THREE POLARIZATION MODES OF A DIPOLAR FLUID: εL(k) AND εT(k)

1. Conventions

Classical, uniform, isotropic fluid of rigid point dipoles μu, with |u| = 1. Number density ρ, β = 1/(kB T), SI units. The dipole strength enters through

y = βρμ²/(9ε0), so that 3y = βρμ²/(3ε0).

The pair density is (ρ/4π)²[1 + h(12)]. The part of h linear in both u1 and u2 is

h110(r) u1·u2 + h112(r) [3(u1·r̂)(u2·r̂) − u1·u2].

Transforms, for k ≠ 0:

h110(k) = 4π ∫ r² j0(kr) h110(r) dr
h112(k) = −4π ∫ r² j2(kr) h112(r) dr

The minus sign belongs to the definition. In k-space r̂ is replaced by k̂, and the linear part becomes u1·M·u2 with

M = h110(k) I + h112(k)(3k̂k̂ − I).

M has one longitudinal eigenvalue (along k) and a double transverse one:

hL = h110 + 2h112,  hT = h110 − h112.

The direct correlation function c is treated in the same way.

2. General statement

Take a periodic box of volume V and an allowed k ≠ 0. The polarization amplitude of one standing wave is

p = √(2/V) Σi μui cos(k·ri).

Apply the field E0(r) = √(2/V) f cos(k·r). Its coupling energy is −p·f, and linear response gives, for α = L or T,

⟨pα⟩ = β⟨pα²⟩ fα,

with ⟨pα²⟩ taken at zero field.

Self part: ⟨uα²⟩ = 1/3 and ⟨cos²⟩ = 1/2 give ρμ²/3. Pair part: two angular averages of 1/3 each give ρ²μ²hα/9. Hence

⟨pα²⟩ = (ρμ²/3) Sα,  Sα = 1 + ρhα/3.

Permittivities are defined by P = ε0(εα − 1)E, where E is the total field.

– Longitudinal: the wave carries charge −∇·P, so E = E0 − P/ε0 and P = ε0(1 − 1/εL)E0.
– Transverse: ∇·P = 0, the wave makes no electrostatic field, so E = E0.

Therefore

1 − 1/εL(k) = 3y [1 + ρ(h110 + 2h112)/3]
εT(k) − 1 = 3y [1 + ρ(h110 − h112)/3]

Positive fluctuations, SL > 0, give 1/εL < 1. So εL > 1 or εL < 0, with a divergence at 1/εL = 0; the interval 0 < εL < 1 is excluded.

3. The smallest model: three modes

Keep one standing wave. Its amplitude p has three components: one L, two T. Give it the quadratic free energy

βF = [3/(2ρμ²)] Σα (1 − ρcα/3) pα² − β p·f.

The first term in the bracket is the orientational entropy of free dipoles to second order in p. The second is the pair term −½ ∫∫ Δρ c Δρ for an orientational density change linear in u.

The weight exp(−βF) is Gaussian. Its mean is

⟨pα⟩ = 3y ε0 fα / (1 − ρcα/3).

Its variance at f = 0 is (ρμ²/3)/(1 − ρcα/3).

Compare with Section 2. The Ornstein–Zernike equation, with ⟨uu⟩ = I/3 for the intermediate particle, reads hα = cα + (ρ/3)cαhα. Thus

1 + ρhα/3 = 1/(1 − ρcα/3).

The three-mode model reproduces both general formulas. What remains is to find the two stiffnesses 1/SL and 1/ST.

4. The MSA fixes the stiffnesses

Hard spheres of diameter σ carry the dipoles. The mean spherical approximation (MSA) sets

r < σ: h110 = h112 = 0
r > σ: c110 = 0, c112 = βμ²/(4πε0r³)

Step 1: remove the tensor. Define

ĥ112(r) = h112(r) − 3 ∫_r^∞ h112(s)/s ds.

Since j0(x) + j2(x) = 3j1(x)/x, the j0 transform of ĥ112 equals h112(k) with its minus sign. The same map applied to c112 gives ĉ112 = 0 for r > σ, because the tail 1/r³ cancels against its own integral.

Step 2: read off the core. With Γ = ∫_σ^∞ h112(s)/s ds, ĥ112 = −3Γ inside the core. Hence, for r < σ,

hL = −6Γ,  hT = +3Γ,

and cL = cT = 0 for r > σ.

Step 3: rescale. Write hL = 6Γg and cL = 6Γd. Then g = −1 inside, d = 0 outside, and g, d obey the scalar Ornstein–Zernike equation at density 2Γρ. This is the Percus–Yevick (PY) hard-sphere problem. For T the factor is −3Γ and the density is −Γρ. With packing fraction η = πρσ³/6 and ξ = Γη:

SL(k) = S_PY(k; 2ξ),  ST(k) = S_PY(k; −ξ).

A negative packing argument is a continuation of the algebra, not a fluid density.

Step 4: solve PY at packing argument x, with σ = 1 and κ = kσ. Baxter's factorization is

1/S = |Q̂(κ)|²,  Q̂(κ) = 1 − 12x ∫_0^1 Q(t) e^{iκt} dt,

with Q = 0 beyond t = 1 and Q̂ free of zeros for Im κ ≥ 0. Inside the core g = −1 turns its real-space form into

Q′(r) = r − 12x ∫_0^1 (r − t)Q(t) dt.

The right side is linear in r. With Q(1) = 0 the solution is

Q(t) = (a/2)(t² − 1) + b(t − 1)
a = (1 + 2x)/(1 − x)²,  b = −3x/[2(1 − x)²]

At κ = 0, Q̂ = a, so 1/S(0) = q(x) with

q(x) = (1 + 2x)²/(1 − x)⁴.

The corresponding direct correlation function for r < 1 is

d(r) = −q − 6xλr − xqr³/2,  λ = −(1 + x/2)²/(1 − x)⁴.

Step 5: fix ξ. For k → 0 the dipolar tail gives

c112(k) → −(βμ²/ε0) ∫_0^∞ j2(s)/s ds = −βμ²/(3ε0),

while the bounded core part vanishes. Since cL − cT = 3c112, 1/SL − 1/ST → 3y, that is

q(2ξ) − q(−ξ) = 3y.

For 0 < ξ < 1/2 the left side rises from 0 without bound, so each y > 0 has one root there. The k → 0 permittivities agree:

εL(0) = εT(0) = ε = q(2ξ)/q(−ξ).

In the MSA, εL and εT depend on y and kσ; η enters through y.

5. One fluid in closed form

Choose the assumed coupling ξ = 0.125, i.e. 1/8. The packing arguments are 1/4 (L) and −1/8 (T). Then

q(2ξ) = 7.111,  q(−ξ) = 0.3512
3y = 6.760,  ε = 20.25

One set of molecular parameters that realizes this y: T = 300 K, assumed diameter σ = 0.35 nm, assumed packing fraction η = 0.4. The density is 17.8 nm⁻³ and the dipole moment must be 1.94 D. These are properties of the model fluid.

The integrals for Q̂ are elementary. Write Q̂ = A + iB.

Longitudinal:
AL = 1 − (6 cos κ + 2)/κ² + 8 sin κ/κ³
BL = 2/κ − 6 sin κ/κ² + 8(1 − cos κ)/κ³

Transverse:
AT = 1 + (10 cos κ − 2)/(9κ²) − 8 sin κ/(9κ³)
BT = −2/(3κ) + 10 sin κ/(9κ²) − 8(1 − cos κ)/(9κ³)

The complete solution is

SL = 1/(AL² + BL²),  ST = 1/(AT² + BT²)
εL = 1/(1 − 3y SL),  εT = 1 + 3y ST

Limits at κ → 0: AL → 8/3, AT → 16/27, BL → 0, BT → 0.

6. Are both stiffnesses positive?

Longitudinal. Use cos κ ≤ 1 − κ²/2 + κ⁴/24 and sin κ/κ ≥ 1 − κ²/6. They give

AL ≥ 8/3 − κ²/4,

which is positive for κ² < 32/3. For κ² ≥ 32/3, |cos κ| ≤ 1 and |sin κ| ≤ 1 give

κ²AL ≥ κ² − 8 − 8/κ > 0.

So AL > 0 for all real κ. In the upper half-plane Re Q̂ is harmonic and tends to 1 at infinity. Its minimum principle keeps it positive there, so Q̂ has no zero, as the factorization requires.

Transverse. Q ≤ 0 on the interval, hence |Q̂ − 1| ≤ |a − 1| = 11/27 < 1 for Im κ ≥ 0. Again there is no zero.

Both S are therefore finite and positive at every real k. The gap 0 < εL < 1 follows here from the closed solution, without assuming positivity.

7. Numbers

κ = kσ | SL | ST | εL | εT
0 | 0.141 | 2.85 | 20.2 | 20.2
1/2 | 0.143 | 2.72 | 31.9 | 19.4
1 | 0.152 | 2.40 | −40.0 | 17.2
2 | 0.191 | 1.71 | −3.45 | 12.5
4 | 0.492 | 1.04 | −0.430 | 8.02
7 | 1.22 | 0.972 | −0.139 | 7.57
20 | 1.01 | 0.998 | −0.171 | 7.75
∞ | 1 | 1 | −0.174 | 7.76

Between κ = 1/2 and κ = 1, εL changes sign through a divergence, not through zero. The condition 3y SL = 1 gives

κ0 = 0.8206,  k0 = 2.34 nm⁻¹.

At κ0 the response stays finite: p = ε0 f and the total field E = E0/εL vanishes. Where εL < 0, the total field opposes the external one.

8. Why negative εL is stable

Solve 1 − 1/εL = 3y SL for the stiffness:

1/SL = 3y + 3y/(εL − 1).

In βF the term 3y is βpL²/(2ε0), the energy of the wave's own electric field. The second term is the remaining, local stiffness. Three cases:

– εL > 1: local stiffness positive.
– εL < 0: local stiffness between −3y and 0; the field energy outweighs it, and the sum is positive.
– 0 < εL < 1: local stiffness below −3y; the sum is negative, and the Gaussian weight cannot be normalized.

At κ = 2 the local part is −1.52 and the sum is 5.24.

A transverse wave has no field energy: 1/ST = 3y/(εT − 1). Positivity then gives εT > 1.

The longitudinal stiffness 1/SL drops below the field term 3y = 6.760 at κ0 = 0.8206 but stays positive; it is plotted against κ = kσ together with 1/ST, for ξ = 0.125. The height of 1/SL relative to the 3y line is the local stiffness 3y/(εL − 1), which is positive before κ0 and negative beyond it.

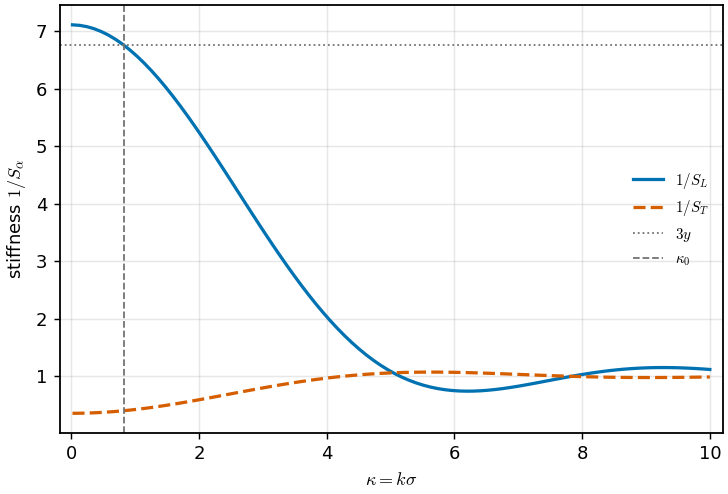

9. Large k

One integration by parts, with Q(1) = 0, gives Q̂ − 1 = O(1/κ). Hence SL → 1 and ST → 1: the pair terms drop out and each dipole responds by itself. The limits are

εL → 1/(1 − 3y) for 3y ≠ 1,  εT → 1 + 3y.

The two differ although the dipoles respond alike: ⟨p⟩ = 3yε0 f in both directions. The longitudinal definition refers to the total field, which contains −P/ε0.

For 3y > 1 the longitudinal limit is negative, as in the table. For 3y < 1 it exceeds 1. Both lie outside the forbidden interval.

Second case: assumed ξ = 0.03. Then 3y = 0.822, ε = 2.05, and the large-k limit of εL is 5.61. Here the limit is positive and larger than ε.

10. Model against general statement

– General: the brackets 1 + ρhα/3 are normalized polarization fluctuations. Model: they are the inverse stiffnesses of three Gaussian modes.
– General: SL > 0 excludes 0 < εL < 1. Model: SL = 1/|Q̂|², with Q̂ ≠ 0 shown for ξ = 1/8.
– General: εL = εT at k → 0. Model: q(2ξ) − q(−ξ) = 3y makes both equal to q(2ξ)/q(−ξ).
– Point dipoles at k → ∞: εL → 1/(1 − 3y). Model: the same limit follows from Q̂ → 1.

Premises used: classical rigid point dipoles, linear static response, an isotropic uniform phase and, from Section 4 on, hard cores with the MSA closure.